# Response of an exponential band tail to temperature, Fermi level and tail width

**Question.** A model conduction-band tail of the hydrogenated amorphous silicon kind has an assumed tail temperature $T_t$ of 320 K and is held at 250 K. If I change one condition at a time, which way does the trapped electron density $n_t$ move, and by what factor?

## Model and conventions

I write $\Delta=E_c-E_F$ and take an assumed starting depth of 0.5 eV. The tail ends at $E_c$:

$$g(E)=\frac{N_t}{kT_t}\,e^{(E-E_c)/kT_t},\qquad E\le E_c .$$

Its integral is $N_t$, which counts all one-electron states, spin included; I assume 5 × 10¹⁹ cm⁻³. Occupation follows the Fermi function $f$ without an extra degeneracy factor. Each change leaves the unnamed parameters alone, and $E_c$ does not depend on temperature.

With $x=(E_c-E)/kT_t$, $d=\Delta/kT_t$ and $s=T/T_t$, the density is

$$n_t=N_t\int_0^\infty\frac{e^{-x}}{1+e^{(d-x)/s}}\,dx .$$

I extend the lower limit to $-\infty$ and substitute $v=(d-x)/s=(E-E_F)/kT$. For $0<s<1$ the integral converges, and $y=e^v$ turns it into a beta function:

$$s\,e^{-d}\int_0^\infty\frac{y^{s-1}}{1+y}\,dy=s\,e^{-d}\,\Gamma(s)\Gamma(1-s)=e^{-d}\,\frac{\pi s}{\sin\pi s}.$$

Hence

$$n_t\simeq N_t\,B(s)\,e^{-\Delta/kT_t},\qquad B(s)=\frac{\pi s}{\sin \pi s}.$$

As $T\to0$, $B\to1$, so $B$ is the factor by which temperature multiplies the zero-temperature filling at fixed $E_F$.

**What "well below $E_c$" has to mean.** The extension adds fictitious states above $E_c$. There $f<e^{-(E-E_F)/kT}$, so they contribute less than $N_t\,\frac{s}{1-s}\,e^{-\Delta/kT}$. Divided by the formula's density, this gives

$$r<\frac{\sin\pi(1-s)}{\pi(1-s)}\,e^{-\Delta(1/kT-1/kT_t)}<e^{-\Delta(1/kT-1/kT_t)} .$$

So I need $\Delta(1/kT-1/kT_t)\gg1$. The condition $\Delta\gg kT$ does not suffice when $T$ is close to $T_t$. At the starting point the last bound is 0.62 %.

The starting values are $B=$ 3.87 and $n_t=$ 2.58 × 10¹² cm⁻³.

## Predictions by reasoning

**1. Heat to 265 K, with $E_F$ fixed.** I pair states at equal distances above and below $E_F$. Since $f(E_F+\epsilon)=1-f(E_F-\epsilon)$, heating raises the upper occupation by as much as it lowers the lower one. The extended tail has more states on the upper side, so $n_t$ rises.

For the size I use the logarithmic slope

$$\gamma(s)=\frac{d\ln n_t}{d\ln T}=1-\pi s\cot\pi s .$$

It is 3.99 at the start, so my first estimate is the power law $(T'/T)^\gamma$, a factor of 1.26. The slope itself grows with $s$: with $z=\pi s$,

$$\frac{d}{dz}(1-z\cot z)=\frac{z-\sin z\cos z}{\sin^2z}>0 .$$

The formula must therefore give a larger rise than this estimate.

**2. Cool to 200 K, with $E_F$ fixed.** The same pairing makes $n_t$ fall. It cannot fall below the zero-temperature filling, so the factor lies above $1/B=$ 0.258. The power law gives 0.410. Because the slope weakens on cooling, the actual factor must lie above that too.

**3. Raise $E_F$ by 50 meV.** In the extended tail, moving $E_F$ shifts the whole occupied distribution up an exponential of width $kT_t$. The density rises by $e^{\delta E_F/kT_t}$, and $B$ cancels. I must not use $e^{\delta E_F/kT}$, the Boltzmann response of a fixed level far above $E_F$: it would give 10.2, an overestimate because $T<T_t$.

**4. Widen the tail to an assumed $T_t$ of 340 K, with $N_t$ and $\Delta$ fixed.** In the integral over $x$, each state sits at $E_c-kT_tx$. A larger $T_t$ lowers every state with $x>0$, and $f$ rises as energy falls. Thus $n_t$ rises, whatever the position of $E_F$.

The size comes from two opposing factors: the exponential grows, while $B$ shrinks because $s$ falls. The logarithmic slope is

$$\frac{d\ln n_t}{d\ln T_t}=\frac{\Delta}{kT_t}-\gamma(s),$$

which is 14.1 at the start. The exponential alone would overstate the rise.

**5. Heat to 265 K, with $n_t$ fixed instead of $E_F$.** Change 1 would add electrons. To keep their density constant, $E_F$ must drop:

$$\delta E_F=-kT_t\ln\frac{B(T'/T_t)}{B(T/T_t)} .$$

## Calculation

For changes 1 to 4 I compute the ratio of new to old $n_t$ twice: from the formula, and by numerical integration of the tail ending at $E_c$.

| Change | Formula | Tail ending at $E_c$ |
|---|---|---|
| 1. Heat to 265 K | 1.31 | 1.29 |
| 2. Cool to 200 K | 0.549 | 0.553 |
| 3. Raise $E_F$ by 50 meV | 6.13 | 6.11 |
| 4. Widen to $T_t=$ 340 K | 2.35 | 2.36 |

All four signs agree with the reasoning. The largest discrepancy between the columns belongs to heating, at 1.7 %. This is where $1/kT-1/kT_t$ has become smallest, so the states added above $E_c$ weigh most.

In change 4 the exponential contributes a factor of 2.91 and the temperature factor contributes 0.808; their product is the tabulated 2.35.

For change 5 the Fermi level moves by −7.40 meV. Putting this shift into the integral for the tail ending at $E_c$ returns 98.5 % of the original density.

The ratios in changes 1 to 3 do not contain $\Delta$ or $N_t$ within the formula. Change 4 does depend on $\Delta$, so its size belongs to the assumed depth.

## A sign I should not believe

The slope in change 4 turns negative when $\Delta<\gamma kT_t$, which is 0.110 eV here. That contradicts the state-by-state argument, so I check the validity condition. At this depth the bound on the fictitious fraction is 33 %.

At half this depth, widening the tail to 340 K gives a factor of 0.909 from the formula but 1.05 from the tail ending at $E_c$. The reversal comes from the states added above $E_c$. The density still rises.

The formula's curve falls below 1 at depths under 0.10 eV, while the curve for the tail ending at $E_c$ stays above 1, and the two draw together as $\Delta$ grows. Plotted against $\Delta$ is the factor by which $n_t$ changes when $T_t$ goes from 320 K to 340 K, with $T=$ 250 K and $N_t$ held fixed and $\Delta$ unchanged by the widening.

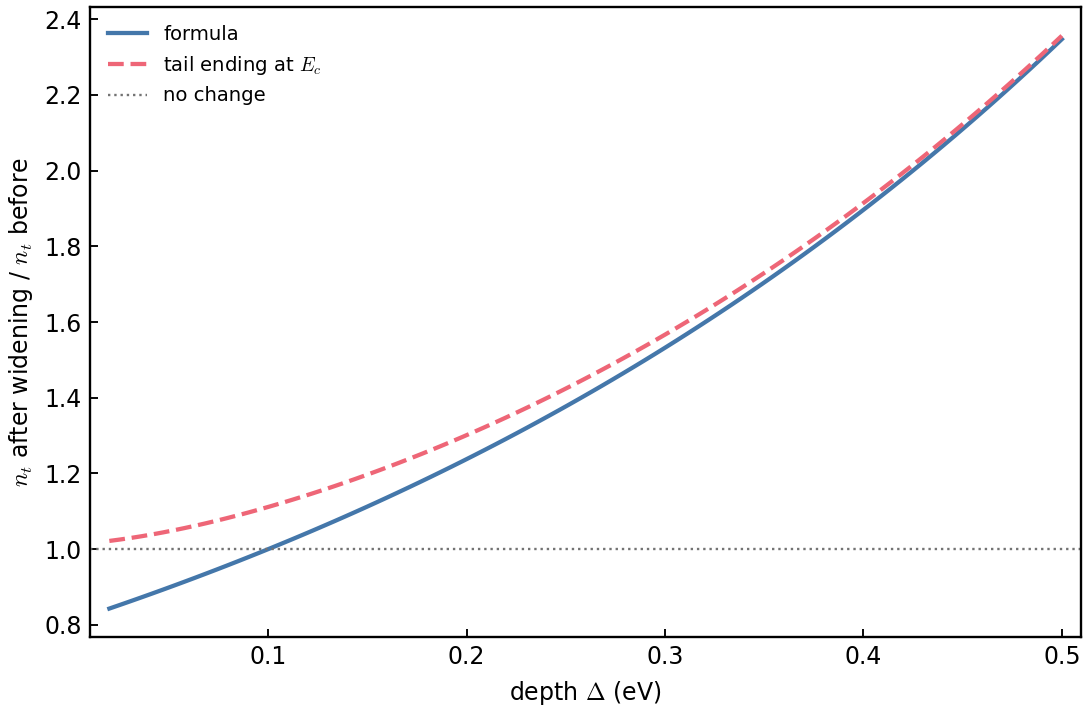

**Answer.** Heating, raising $E_F$ and widening the tail increase $n_t$; cooling decreases it. At fixed $n_t$, heating lowers $E_F$. The sizes follow from $B(T/T_t)\,e^{-\Delta/kT_t}$, provided $T<T_t$ and $\Delta(1/kT-1/kT_t)\gg1$ both before and after the change.